\section*{Spin waves at $\nu=1$ beside a gate: locating a wrong Bessel argument}

\subsection*{1. Model and conventions}

A graphene sheet lies in a perpendicular field of 10 T, with a graphite gate 10 nm away. The model treats the sheet as a Dirac system and the gate as an ideal conductor. A uniform dielectric of assumed relative permittivity 4 fills the space on the sheet's side of the gate. The assumed $g$ factor is 2.

The $n=0$ Landau level has four flavours: two spins times two valleys. Here $\nu=1$ means that one flavour is filled and three are empty, which is filling $-1$ when counted from neutrality. The interaction is independent of flavour, does not scatter electrons between valleys, and acts within the $n=0$ level. The other Landau levels are held inert. The excitation flips one spin and keeps its valley.

With $e>0$, define
\begin{equation}
l=\sqrt{\frac{\hbar}{eB}},\qquad
E_C=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r l},\qquad
E_Z=g\mu_B B,\qquad \kappa=kl,\qquad \delta=\frac{d}{l}.
\end{equation}
For this model $l$ is 8.11 nm, $E_C$ is 44.4 meV, $E_Z$ is 1.16 meV and $\delta$ is 1.23.

An electron at distance $d$ from the gate has an image of opposite charge at distance $2d$ from the sheet. The interaction and its two-dimensional Fourier transform are therefore
\begin{equation}
V(r)=E_C l\left(\frac1r-\frac1{\sqrt{r^2+4d^2}}\right),\qquad
V(q)=\frac{2\pi E_C l}{q}\left(1-e^{-2qd}\right).
\label{eq:V}
\end{equation}

\subsection*{2. Why one spin flip is an eigenstate}

Within the $n=0$ level, each factor $e^{i\mathbf q\cdot\mathbf r_i}$ becomes $e^{-q^2l^2/4}e^{i\mathbf q\cdot\mathbf R_i}$. The guiding centres obey $[R_x,R_y]=i\eta l^2$, where $\eta=\pm1$ depends on the field direction. With $\rho_{\mathbf q}=\sum_i e^{i\mathbf q\cdot\mathbf R_i}$, the interaction is
\begin{equation}
H=\frac12\int\frac{d^2q}{(2\pi)^2}\,V(q)e^{-q^2l^2/2}
\left(\rho_{\mathbf q}\rho_{-\mathbf q}-N\right).
\end{equation}

Let $|F\rangle$ be the filled flavour and let $S_{\mathbf k}=\sum_i\sigma_i^-e^{i\mathbf k\cdot\mathbf R_i}$ flip one spin. For $\mathbf q\neq0$ we have $\rho_{\mathbf q}|F\rangle=0$: moves into occupied orbitals vanish, and the remaining diagonal sum is the trace of $e^{i\mathbf q\cdot\mathbf R}$, which is zero in an infinite sheet. At $\mathbf q=0$, $\rho_{\mathbf q}$ is the conserved particle number and adds nothing to the excitation energy.

\textbf{Stop and predict.} What survives when $\rho_{\mathbf q}\rho_{-\mathbf q}$ acts on $S_{\mathbf k}|F\rangle$?

A double commutator survives. Put $\theta=l^2(q_xk_y-q_yk_x)$. The guiding-centre algebra gives
\begin{align}
[\rho_{-\mathbf q},S_{\mathbf k}]&=2i\eta\sin(\theta/2)\,S_{\mathbf k-\mathbf q},\\
[\rho_{\mathbf q},S_{\mathbf k-\mathbf q}]&=-2i\eta\sin(\theta/2)\,S_{\mathbf k}.
\end{align}
Their product returns the original operator:
\begin{equation}
\rho_{\mathbf q}\rho_{-\mathbf q}S_{\mathbf k}|F\rangle
=4\sin^2(\theta/2)\,S_{\mathbf k}|F\rangle
=2(1-\cos\theta)\,S_{\mathbf k}|F\rangle .
\end{equation}
So $S_{\mathbf k}|F\rangle$ is an exact eigenstate of the projected Hamiltonian. Including the Zeeman cost, its energy above $|F\rangle$ is
\begin{equation}
E(k)=E_Z+\int\frac{d^2q}{(2\pi)^2}V(q)e^{-q^2l^2/2}(1-\cos\theta).
\label{eq:master}
\end{equation}

Let $x=ql$, and let $\phi$ be the angle between $\mathbf q$ and $\mathbf k$. Then $\cos\theta=\cos(\kappa x\sin\phi)$, whose angular average is $J_0(\kappa x)$. Inserting \eqref{eq:V} gives
\begin{equation}
E(k)=E_Z+E_C\int_0^\infty dx\,e^{-x^2/2}
\left(1-e^{-2\delta x}\right)\left[1-J_0(\kappa x)\right].
\label{eq:radial}
\end{equation}

It helps to separate the image contribution,
\begin{equation}
G(\kappa)=\int_0^\infty dx\,e^{-x^2/2-2\delta x}\left[1-J_0(\kappa x)\right].
\label{eq:G}
\end{equation}
What remains is the integral for the direct Coulomb term,
\begin{equation}
A(\kappa)=\int_0^\infty dx\,e^{-x^2/2}J_0(\kappa x),\qquad
E(k)=E_Z+E_C\left[\sqrt{\frac{\pi}{2}}-A(\kappa)-G(\kappa)\right].
\label{eq:split}
\end{equation}

\subsection*{3. Wrong attempt: this section contains an error}

\textbf{The result of this section is wrong.} Read it as a search for the faulty line.

Write $J_0$ as an angular average and do the Gaussian integral over $x$ first:
\begin{equation}
A(\kappa)=\sqrt{\frac{\pi}{2}}\int_0^{2\pi}\frac{d\phi}{2\pi}\,
e^{-\frac12\kappa^2\sin^2\phi}.
\label{eq:angle}
\end{equation}
Next, use the double angle to rewrite the exponential:
\begin{equation}
e^{-\frac12\kappa^2\sin^2\phi}
=e^{-\kappa^2/4}\,e^{\frac12\kappa^2\cos2\phi}
\qquad\text{(wrong attempt)}.
\label{eq:fault}
\end{equation}
The angular average of $e^{y\cos2\phi}$ is $I_0(y)$, so the attempt ends with
\begin{equation}
E_{\rm wrong}(k)=E_Z+E_C\left\{\sqrt{\frac{\pi}{2}}
\left[1-e^{-\kappa^2/4}I_0\!\left(\frac{\kappa^2}{2}\right)\right]-G(\kappa)\right\}.
\label{eq:wrong}
\end{equation}

\textbf{Stop and predict.} Would a check at small $k$ expose the error?

Since $I_0(y)=1+y^2/4+\cdots$, the Bessel function first contributes at order $\kappa^4$. The $\kappa^2$ term comes from the exponential prefactor and from $G$, whatever multiple of $\kappa^2$ stands inside $I_0$. The wrong formula therefore has the right value at $k=0$ and the right quadratic stiffness. A different test is needed.

\subsection*{4. The symptom}

Return to \eqref{eq:radial}. Its first two factors are non-negative. The third is non-negative too, because $J_0(\kappa x)$ is an average of cosines and cannot exceed 1. Hence
\begin{equation}
E(k)\ge E_Z .
\label{eq:bound}
\end{equation}

\textbf{Stop and predict.} What does \eqref{eq:wrong} do at large $\kappa$?

For large $y$, $I_0(y)\simeq e^y/\sqrt{2\pi y}$. With $y=\kappa^2/2$,
\begin{equation}
e^{-\kappa^2/4}I_0\!\left(\frac{\kappa^2}{2}\right)
\simeq\frac{e^{\kappa^2/4}}{\kappa\sqrt\pi}.
\end{equation}
This grows without limit, so $E_{\rm wrong}\to-\infty$ and the bound \eqref{eq:bound} is broken.

The violation starts at moderate wavevector. At $\kappa$ equal to 2.33, the square bracket in \eqref{eq:wrong} is zero. The term $-G$ is negative there, so the wrong energy lies below $E_Z$. At $\kappa=3$ the wrong total energy is −50.3 meV. A negative value would mean that one spin flip lowers the energy of the polarised state, whereas \eqref{eq:bound} shows that it costs at least $E_Z$.

\subsection*{5. The faulty line}

\textbf{Stop and predict.} Set $\phi=0$ in each equation of the wrong attempt that contains an explicit $\phi$-dependent identity. Which one fails?

Line \eqref{eq:fault} fails. Its left side is 1, while its right side is $e^{\kappa^2/4}$. The identity needed is
\begin{equation}
\sin^2\phi=\frac{1-\cos2\phi}{2}.
\end{equation}
The factor $1/2$ multiplies both terms. The attempt applied it to the constant and omitted it from the cosine, which doubled the Bessel argument.

\subsection*{6. The mended derivation}

Starting again from \eqref{eq:angle}, the exponential becomes
\begin{equation}
e^{-\frac12\kappa^2\sin^2\phi}
=e^{-\kappa^2/4}\,e^{\frac14\kappa^2\cos2\phi}.
\end{equation}
At $\phi=0$ both sides are now 1. Averaging over the angle gives
\begin{equation}
A(\kappa)=\sqrt{\frac{\pi}{2}}\,e^{-\kappa^2/4}
I_0\!\left(\frac{\kappa^2}{4}\right),
\end{equation}
and \eqref{eq:split} yields the dispersion beside the gate:
\begin{equation}
\boxed{E(k)=E_Z+E_C\left\{\sqrt{\frac{\pi}{2}}
\left[1-e^{-k^2l^2/4}I_0\!\left(\frac{k^2l^2}{4}\right)\right]-G(kl)\right\}}
\label{eq:right}
\end{equation}
When $d\to\infty$, $G\to0$ and the Kallin--Halperin dispersion for the unscreened Coulomb interaction remains.

\textbf{Stop and predict.} How should $E(k)$ approach its limit at large $k$?

In \eqref{eq:master}, $\theta=\mathbf q\cdot\mathbf s$, where $\mathbf s$ is perpendicular to $\mathbf k$ and has length $s=kl^2$. This is the separation of electron and hole. The cosine term is minus the potential $V$ averaged over a Gaussian centred at $\mathbf s$, with variance $l^2$ along each axis. For $s\gg l$ its leading value is $-V(s)$.

Without a gate, the energy thus approaches its limit as $-E_C/(kl)$. With the gate and $s\gg d$, expanding \eqref{eq:V} gives
\begin{equation}
E(k)\simeq E(\infty)-\frac{2\delta^2E_C}{(kl)^3}.
\end{equation}
The image charge cancels the $1/s$ attraction and leaves a $1/s^3$ tail. Dropping $J_0$ from \eqref{eq:radial} gives the limit itself:
\begin{equation}
E(\infty)=E_Z+\sqrt{\frac{\pi}{2}}\,E_C
\left[1-e^{2\delta^2}\operatorname{erfc}(\sqrt2\,\delta)\right].
\end{equation}
In the present model $E(\infty)$ is 40.9 meV.

\subsection*{7. Size of the error beside the gate}

\textbf{Stop and predict.} If the gate moves while the field and permittivity stay fixed, does the absolute error at a given $k$ change?

Subtract \eqref{eq:wrong} from \eqref{eq:right}. The image term cancels:
\begin{equation}
E-E_{\rm wrong}=\sqrt{\frac{\pi}{2}}\,E_C\,e^{-\kappa^2/4}
\left[I_0\!\left(\frac{\kappa^2}{2}\right)
-I_0\!\left(\frac{\kappa^2}{4}\right)\right].
\label{eq:error}
\end{equation}
The absolute error is independent of $d$. Expanding both Bessel functions gives its leading small-$k$ form,
\begin{equation}
E-E_{\rm wrong}\simeq\frac{3}{64}\sqrt{\frac{\pi}{2}}\,E_C(kl)^4 .
\end{equation}

The table lists the interaction part $E-E_Z$ for the gate at 10 nm. The last column divides the error by the correct interaction part.

\begin{center}
\begin{tabular}{cccccc}
\hline
$kl$ & $kl^2$ (nm) & correct (meV) & wrong (meV) & error (meV) & ratio\\
\hline
1 & 8.11 & 10.9 & 8.81 & 2.07 & 0.190\\
2 & 16.2 & 27.2 & 6.43 & 20.7 & 0.763\\
3 & 24.3 & 35.0 & −51.5 & 86.5 & 2.47\\
\hline
\end{tabular}
\end{center}

At $kl=2$ the slip removes 20.7 meV from a correct interaction energy of 27.2 meV. At $kl=3$ it reverses the sign of that energy.

The correct and the wrong interaction energy $E-E_Z$ are plotted together against $kl$, with the gate at 10 nm, a field of 10 T and $\varepsilon_r=4$. They start out together at small $kl$, but the correct curve keeps rising over the range shown, while the wrong one turns over and falls through the lower bound at zero between $kl=2$ and $kl=3$.

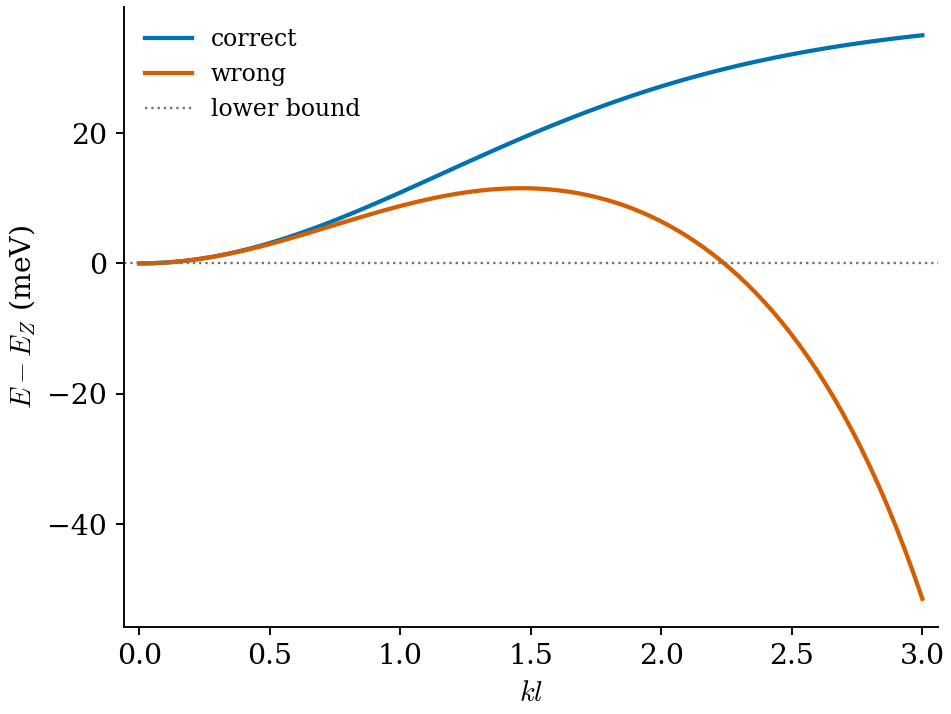

\textbf{Last prediction.} What happens to the ratio if the gate comes closer?

For nonzero $k$, reducing $d$ lowers the factor $1-e^{-2\delta x}$ at every positive $x$ in \eqref{eq:radial}, so the correct interaction energy falls. The error \eqref{eq:error} stays fixed, and the ratio rises.